# Exposure response of a single-bit quanta sensor

## 1. Premises and notation

I want the relation between the light falling on a single-bit quanta sensor and the fraction of its bits that read 1, and then the rule that recovers the exposure from that fraction. A *jot* is one photosensitive element of the sensor. It collects photoelectrons during a frame, is read out as one bit at the end of the frame, and is then reset. My model consists of four premises.

- **P1, arrivals.** The number of photons that reach a jot in one frame is a Poisson variable of mean $\Lambda$.
- **P2, collection.** Each photon, independently of the others, yields one collected electron in that jot with probability $\eta$ and yields none otherwise. The jot has no other source of charge: no dark electrons, no charge from its neighbours and none left from the previous frame.
- **P3, threshold.** The bit is 1 if the jot holds at least one electron and 0 if it holds none. The readout makes this decision without error.
- **P4, ensemble.** I combine $N$ statistically independent bits that share the same $\Lambda$ and the same $\eta$. They may come from $N$ jots in one frame, from one jot in $N$ frames, or from a block of jots over several frames.

I define the *exposure* as

$$H=\eta\Lambda . \tag{1}$$

It is a pure number, counted per jot and per frame. I write $D$ for the *expected* bit density, which is a fixed function of $H$, and $d$ for the *measured* bit density, which is a random variable. Angle brackets denote expectation values, a hat marks an estimate, and $\ln$ is the natural logarithm. The parameter range is $H\ge 0$; wherever I divide by $D$ or by $H$, I take $H>0$.

## 2. From photons to collected electrons

The threshold acts on electrons, so I first need the distribution of the number $K$ of electrons in a jot. If $n$ photons arrive, P2 makes $K$ binomial with $n$ trials and success probability $\eta$. I weight this with the Poisson probability of $n$ from P1 and sum over all $n$ that can produce $k$ electrons:

$$P(K=k)=\sum_{n=k}^{\infty}e^{-\Lambda}\frac{\Lambda^{n}}{n!}\,\frac{n!}{k!\,(n-k)!}\,\eta^{k}(1-\eta)^{n-k}.$$

The factors $n!$ cancel. I put $j=n-k$ and take everything independent of $j$ out of the sum:

$$P(K=k)=e^{-\Lambda}\frac{(\eta\Lambda)^{k}}{k!}\sum_{j=0}^{\infty}\frac{[(1-\eta)\Lambda]^{j}}{j!}.$$

The remaining sum is the series of $e^{(1-\eta)\Lambda}$. It combines with $e^{-\Lambda}$ to give $e^{-\eta\Lambda}$, and with (1) I obtain

$$P(K=k)=e^{-H}\frac{H^{k}}{k!},\qquad k=0,1,2,\dots \tag{2}$$

The electron number is therefore Poisson, with mean and variance both equal to $H$. This identifies the exposure as the mean number of collected photoelectrons. Since $\Lambda$ and $\eta$ enter (2) through their product, the bits cannot separate them. To convert an estimate of $H$ into a photon number I must know $\eta$ independently and divide by it.

## 3. The expected bit density

By P3 the bit $b$ of a jot is 0 when $K=0$. From (2), the probability of this event is

$$q=P(b=0)=e^{-H}. \tag{3}$$

Every other value of $K$ gives $b=1$. Because $b$ takes the values 0 and 1, its expectation equals the probability that it is 1:

$$\langle b\rangle=\sum_{k=1}^{\infty}e^{-H}\frac{H^{k}}{k!}=e^{-H}\left(e^{H}-1\right)=1-e^{-H}.$$

For the $N$ bits of P4, I denote the number of ones by $M$, the number of zeros by $Z$, and define the measured density:

$$M=\sum_{i=1}^{N}b_i,\qquad Z=N-M,\qquad d=\frac{M}{N}.$$

Expectation is linear and all the bits have the same mean, so $\langle d\rangle=\langle b\rangle$. The exposure response is

$$\boxed{D=\langle d\rangle=1-e^{-H}} \tag{4}$$

and $D+q=1$. Its first two derivatives are

$$\frac{\mathrm{d}D}{\mathrm{d}H}=e^{-H}=q,\qquad \frac{\mathrm{d}^{2}D}{\mathrm{d}H^{2}}=-e^{-H}. \tag{5}$$

The response is thus strictly increasing and strictly concave. It starts from $D=0$ with unit slope, following $D=H-H^{2}/2+O(H^{3})$, and it approaches 1 as $H\to\infty$ without reaching 1 at any finite exposure. It maps $0\le H<\infty$ one to one onto $0\le D<1$.

I can account for the departure from linearity by counting electrons. A jot with $k\ge1$ electrons contributes 1 to $M$, so $k-1$ of its electrons leave no trace. The mean number of unrecorded electrons per jot is

$$\sum_{k=2}^{\infty}(k-1)\,P(K=k)=\langle K\rangle-\langle b\rangle=H-D. \tag{6}$$

The gap between the line of unit slope and the response curve is this mean number.

## 4. The statistics of a measured density

By the independence in P4, the probability of a particular pattern of bits is the product of the single-bit probabilities:

$$P(b_1,\dots,b_N)=\prod_{i=1}^{N}D^{b_i}q^{1-b_i}=D^{M}q^{N-M}. \tag{7}$$

There are $\binom{N}{M}$ patterns with $M$ ones, so $M$ is binomial:

$$P(M)=\binom{N}{M}D^{M}q^{N-M}. \tag{8}$$

Dividing (7) by (8), I find that once $M$ is given, each compatible pattern has probability $1/\binom{N}{M}$, whatever the value of $H$. The positions of the ones therefore add no information about the exposure, and $M$ is a sufficient statistic.

For the variance I use $b^{2}=b$, which gives $\operatorname{Var}b=D-D^{2}=Dq$. Variances of independent variables add, so

$$\operatorname{Var}M=\operatorname{Var}Z=NDq,\qquad \operatorname{Var}d=\frac{Dq}{N}. \tag{9}$$

## 5. The maximum-likelihood exposure

I now hold the observed $M$ fixed and regard (7) as a function of $H$. Using (8) instead would add a constant to its logarithm and leave the position of the maximum unchanged. With (3) and (4), the log-likelihood is

$$\ell(H)=M\ln\left(1-e^{-H}\right)-(N-M)H. \tag{10}$$

Differentiating, and collecting the two terms proportional to $M$, I get

$$\ell'(H)=\frac{Me^{-H}}{1-e^{-H}}-N+M=\frac{M}{1-e^{-H}}-N=\frac{M-ND}{D}. \tag{11}$$

A second differentiation gives

$$\ell''(H)=-\frac{Me^{-H}}{\left(1-e^{-H}\right)^{2}}. \tag{12}$$

I treat three cases, because the maximum need not lie in the interior of the parameter range.

**Some ones and some zeros, $0<M<N$.** Here (12) is negative for all $H>0$, so $\ell'$ is strictly decreasing. By (11) it tends to $+\infty$ as $H\to0$ and to $M-N<0$ as $H\to\infty$. It therefore has a single zero, and that zero is the global maximum of $\ell$. The condition $\ell'(\hat H)=0$ reads

$$1-e^{-\hat H}=\frac{M}{N}=d,$$

so $e^{-\hat H}=1-d$, and taking the logarithm gives $\hat H=-\ln(1-d)$.

**All zeros, $M=0$.** The log-likelihood reduces to $\ell=-NH$. On $H\ge0$ it is largest at the boundary, so $\hat H=0$. The formula of the first case gives the same value at $d=0$.

**All ones, $M=N$.** Now $\ell=N\ln(1-e^{-H})$, which increases strictly with $H$ towards its supremum 0. Any finite candidate is less likely than a larger one, and no finite maximum-likelihood estimate exists. I call such a reading *saturated*.

The first two cases combine into

$$\boxed{\hat H=-\ln(1-d)=\ln\frac{N}{Z},\qquad 0\le d<1.} \tag{13}$$

The estimate is the inverse of the response (4), evaluated at the measured density. Under P1–P4, equations (4) and (13) hold for every $N\ge1$; I have made no expansion in $H$ or in $1/N$ to reach them.

## 6. The upper end of the range

The second form of (13) shows that the estimate is set by the number of jots that stayed empty. The smallest such number that gives a finite estimate is $Z=1$, so the largest finite estimate is

$$\hat H_{\max}=\ln N. \tag{14}$$

The probability of a saturated reading follows from (8) with $M=N$:

$$P_{\mathrm{sat}}=\left(1-e^{-H}\right)^{N}\le\exp\left(-Ne^{-H}\right). \tag{15}$$

For the inequality I used $1-q\le e^{-q}$. The exponent contains $Ne^{-H}=\langle Z\rangle$, the expected number of empty jots. At fixed $H$, saturation thus becomes exponentially improbable as $N$ grows.

At fixed $N$, $P_{\mathrm{sat}}$ increases with $H$. If I tolerate a saturation probability $\delta$, with $0<\delta<1$, I solve $(1-e^{-H})^{N}=\delta$ and find that the exposure must not exceed

$$H_\delta=-\ln\left(1-\delta^{1/N}\right). \tag{16}$$

## 7. The information in the bits

To judge the precision of (13), I first work out what the data allow. The Fisher information $\mathcal I$ is the mean square of the score $\ell'$ at the true exposure. By (11) the score is $(M-ND)/D$, which has zero mean, and (9) gives

$$\mathcal I(H)=\frac{\operatorname{Var}M}{D^{2}}=\frac{Nq}{D}=\frac{N}{e^{H}-1}. \tag{17}$$

Let $T(M)$ be any estimator that is finite for every $M$, and let $\tau(H)=\sum_M T(M)P(M)$ be its mean. The sum is finite, so I may differentiate it term by term. Since $\partial P/\partial H=P\,\ell'$, I get $\tau'=\langle T\ell'\rangle$. The score has zero mean, so this is the covariance of $T$ and $\ell'$. The Cauchy–Schwarz inequality then yields the Cramér–Rao bound

$$\operatorname{Var}T\ge\tau'(H)^{2}\,\sigma^{2},\qquad \sigma^{2}=\frac{1}{\mathcal I}=\frac{e^{H}-1}{N}. \tag{18}$$

An estimator whose mean follows the exposure with unit slope at $H$ therefore has a standard deviation of at least $\sigma$ there. No estimator of this kind can be unbiased at all exposures: its mean lies between the smallest and the largest of the $N+1$ values $T(M)$, whereas $H$ is unbounded.

## 8. Bias and scatter of the estimate

A saturated reading has nonzero probability and gives no finite $\hat H$. I therefore define the moments of $\hat H$ conditionally on $Z\ge1$. From (8), the probability of $z$ zeros is

$$w_z=\binom{N}{z}q^{z}D^{N-z},$$

and the conditional bias $B$ and variance $V$ are the finite sums

$$B=\frac{1}{1-D^{N}}\sum_{z=1}^{N}w_z\left(\ln\frac{N}{z}-H\right), \tag{19}$$

$$V=\frac{1}{1-D^{N}}\sum_{z=1}^{N}w_z\left(\ln\frac{N}{z}-H\right)^{2}-B^{2}. \tag{20}$$

To obtain closed forms I let $N\to\infty$ at fixed $H>0$. I introduce the relative fluctuation $\varepsilon$ of the number of zeros by writing $Z=Nq(1+\varepsilon)$. Since $\ln(1/q)=H$, equation (13) becomes

$$\hat H-H=-\ln(1+\varepsilon). \tag{21}$$

Dividing the central moments of the binomial distribution by the corresponding powers of $Nq$ gives $\langle\varepsilon\rangle=0$ and

$$\langle\varepsilon^{2}\rangle=\frac{D}{Nq}=\sigma^{2},\qquad \langle\varepsilon^{3}\rangle=\frac{D(D-q)}{(Nq)^{2}},$$

$$\langle\varepsilon^{4}\rangle=\frac{3D^{2}}{(Nq)^{2}}+\frac{D(1-6qD)}{(Nq)^{3}}.$$

The second moment is of order $N^{-1}$, and the third and fourth are $O(N^{-2})$.

I split the outcomes into those with $|\varepsilon|\le1/2$ and the rest. On the first set, Taylor's theorem gives

$$-\ln(1+\varepsilon)=-\varepsilon+\frac{\varepsilon^{2}}{2}-\frac{\varepsilon^{3}}{3}+O(\varepsilon^{4}),\qquad \ln^{2}(1+\varepsilon)=\varepsilon^{2}-\varepsilon^{3}+O(\varepsilon^{4}),$$

with remainders bounded by a constant times $\varepsilon^{4}$.

The second set includes the saturated reading, for which $\varepsilon=-1$. Hoeffding's inequality for independent variables between 0 and 1 bounds the probability of this set by $2\exp(-Nq^{2}/2)$. On it, $|\varepsilon|\le1/q$, and every unsaturated reading has $|\hat H-H|\le H+\ln N$. Its contributions to the moments of $\varepsilon$ and to the sums (19) and (20) therefore vanish faster than any power of $1/N$. By (15), so does the difference between the normalising factor $1-D^{N}$ and 1.

I may thus average the two expansions with the moments listed above. The linear term averages to zero and the quadratic term survives at order $1/N$:

$$B=\frac{e^{H}-1}{2N}+O(N^{-2}),\qquad V=\frac{e^{H}-1}{N}+O(N^{-2}). \tag{22}$$

In the second result I used the fact that $B^{2}$ is itself $O(N^{-2})$. To leading order the variance equals the $\sigma^{2}$ of (18). The leading bias, $\sigma^{2}/2$, is positive because $-\ln(1+\varepsilon)$ is convex: a shortage of zeros raises the estimate by more than an equal surplus lowers it. The ratio of bias to standard deviation is $\sigma/2$ at this order and falls as $N^{-1/2}$.

## 9. Signal-to-noise ratio referred to exposure

Equations (5) and (9) give a second reading of $\sigma$. It is the standard deviation of the density divided by the slope of the response:

$$\frac{\sqrt{\operatorname{Var}d}}{\mathrm{d}D/\mathrm{d}H}=\frac{\sqrt{Dq/N}}{q}=\sqrt{\frac{e^{H}-1}{N}}=\sigma. \tag{23}$$

At large exposure the numerator falls as $e^{-H/2}$ while the slope falls as $e^{-H}$. The density becomes steadier, yet the exposure inferred from it becomes less certain. I accordingly define the signal-to-noise ratio in terms of the exposure:

$$S=\frac{H}{\sigma}=\frac{\sqrt{N}\,H}{\sqrt{e^{H}-1}}. \tag{24}$$

To isolate the cost of the threshold, I compare with a readout that reports each $K$ in full. By (2), the average of $N$ such counts has mean $H$ and variance $H/N$, so its signal-to-noise ratio is $\sqrt{NH}$. The ratio of the two variances is

$$\frac{\sigma^{2}}{H/N}=\frac{e^{H}-1}{H}=1+\frac{H}{2}+\frac{H^{2}}{6}+\cdots \tag{25}$$

It tends to 1 as $H\to0$ and increases with $H$, because every coefficient of the series is positive.

To find the maximum of $S$ at fixed $N$, I differentiate $S^{2}/N$:

$$\frac{\mathrm{d}}{\mathrm{d}H}\,\frac{H^{2}}{e^{H}-1}=\frac{He^{H}}{\left(e^{H}-1\right)^{2}}\,g(H),\qquad g(H)=2\left(1-e^{-H}\right)-H.$$

The function $g$ is strictly concave, with $g(0)=0$, $g'(0)=1$ and $g(2)<0$. It therefore has a single positive root $H_*$, lying below 2, at which it changes from positive to negative, and $S$ has its maximum there. The condition $g=0$ can be rearranged to $(H-2)e^{H-2}=-2e^{-2}$. One real branch of the Lambert function returns the root $H=0$, and the principal branch $W_0$ returns

$$H_*=2+W_0\left(-2e^{-2}\right),\qquad S_*=\sqrt{NH_*(2-H_*)}. \tag{26}$$

For $S_*$ I inserted $e^{H_*}-1=H_*/(2-H_*)$, which follows from $g(H_*)=0$, into (24). The optimum exposure is $H_*=$ 1.594, independent of $N$.

The single-bit signal-to-noise ratio follows that of the full count at low exposure, peaks at $H_*$ with $S_*=$ 51.5, and then falls while the full count keeps improving. The curves are (24) and $\sqrt{NH}$, plotted against $H$ on logarithmic axes for $N=$ 4096. The widening gap between them is the cost of the threshold: their ratio is the square root of (25).

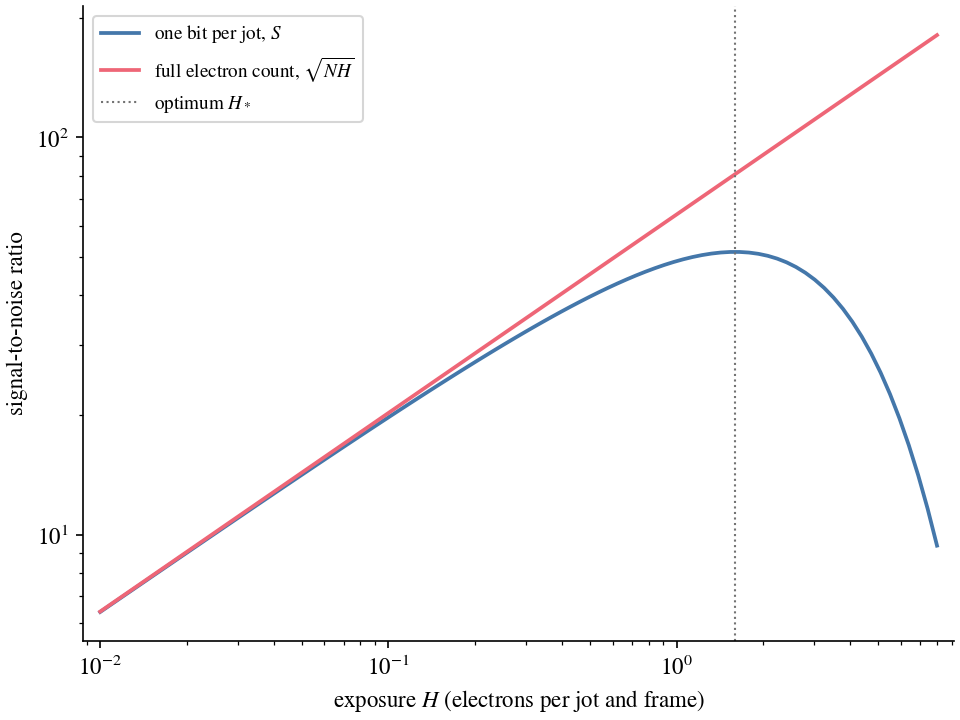

## 10. Numerical illustration: a highlight

I take a uniform highlight with $H=$ 4, sampled by $N=$ 4096 bits that obey P1–P4.

**Response.** Equation (4) gives an expected density $D=$ 0.98168. The probability of an empty jot, which is also the slope of the response, is $q=$ 0.01832. I expect 75.0 zeros, with a standard deviation of 8.58 from (9). By (6), an average of 3.02 of the electrons in each jot go unrecorded.

**Range.** The largest finite estimate (14) is 8.32. From (16) with $\delta=1/2$, half of all readings would be saturated at an exposure of 8.68. At the exposure of my highlight, the saturation probability (15) is 1.3 × 10⁻³³.

**Precision.** The measured density has a standard deviation of 0.00210. Dividing by the slope as in (23) gives $\sigma=$ 0.1144, or 2.86 % of the exposure. The signal-to-noise ratio (24) is $S=$ 35.0. The same number of bits reaches $S_*=$ 51.5 at the optimum exposure, and a full count of the electrons in the highlight would give 128. The variance ratio (25), the cost of keeping one bit per jot here, is 13.4.

**Check of the large-$N$ formulas.** I evaluate (19) and (20) by summing up to $z_c=$ 160, and I bound the remainder as follows. The ratio

$$\frac{w_{z+1}}{w_z}=\frac{(N-z)\,q}{(z+1)\,D}$$

decreases with $z$ and is already 0.456 at $z_c$, so every omitted weight is smaller than $w_{z_c}$. For the omitted terms $0\le\ln(N/z)<H$, so the bracket in either sum is at most $H$ in magnitude. As $H>1$ here, the omitted part of each sum is below $NH^{2}w_{z_c}=$ 1.6 × 10⁻¹³.

The sums give a bias $B=$ 0.00662 and a standard deviation $\sqrt V=$ 0.1156. The leading terms of (22) give 0.00654 and 0.1144. Both pairs agree to within 2 %, and the bias is less than a tenth of the standard deviation.

**One reading.** Suppose the block returns a made-up count of $M=$ 4026 ones, leaving $Z=$ 70 zeros. The measured density is $d=$ 0.98291, which is below 1, so (13) applies and gives $\hat H=$ 4.069. To attach an uncertainty from the reading itself, I evaluate $\sigma$ at $\hat H$. With $e^{\hat H}=N/Z$, equation (18) gives

$$\hat\sigma=\sqrt{\frac{N/Z-1}{N}}=\sqrt{\frac{M}{NZ}}.$$

The recovered exposure is then 4.07 ± 0.12 photoelectrons per jot and frame, which lies within one standard deviation of the true value $H=$ 4.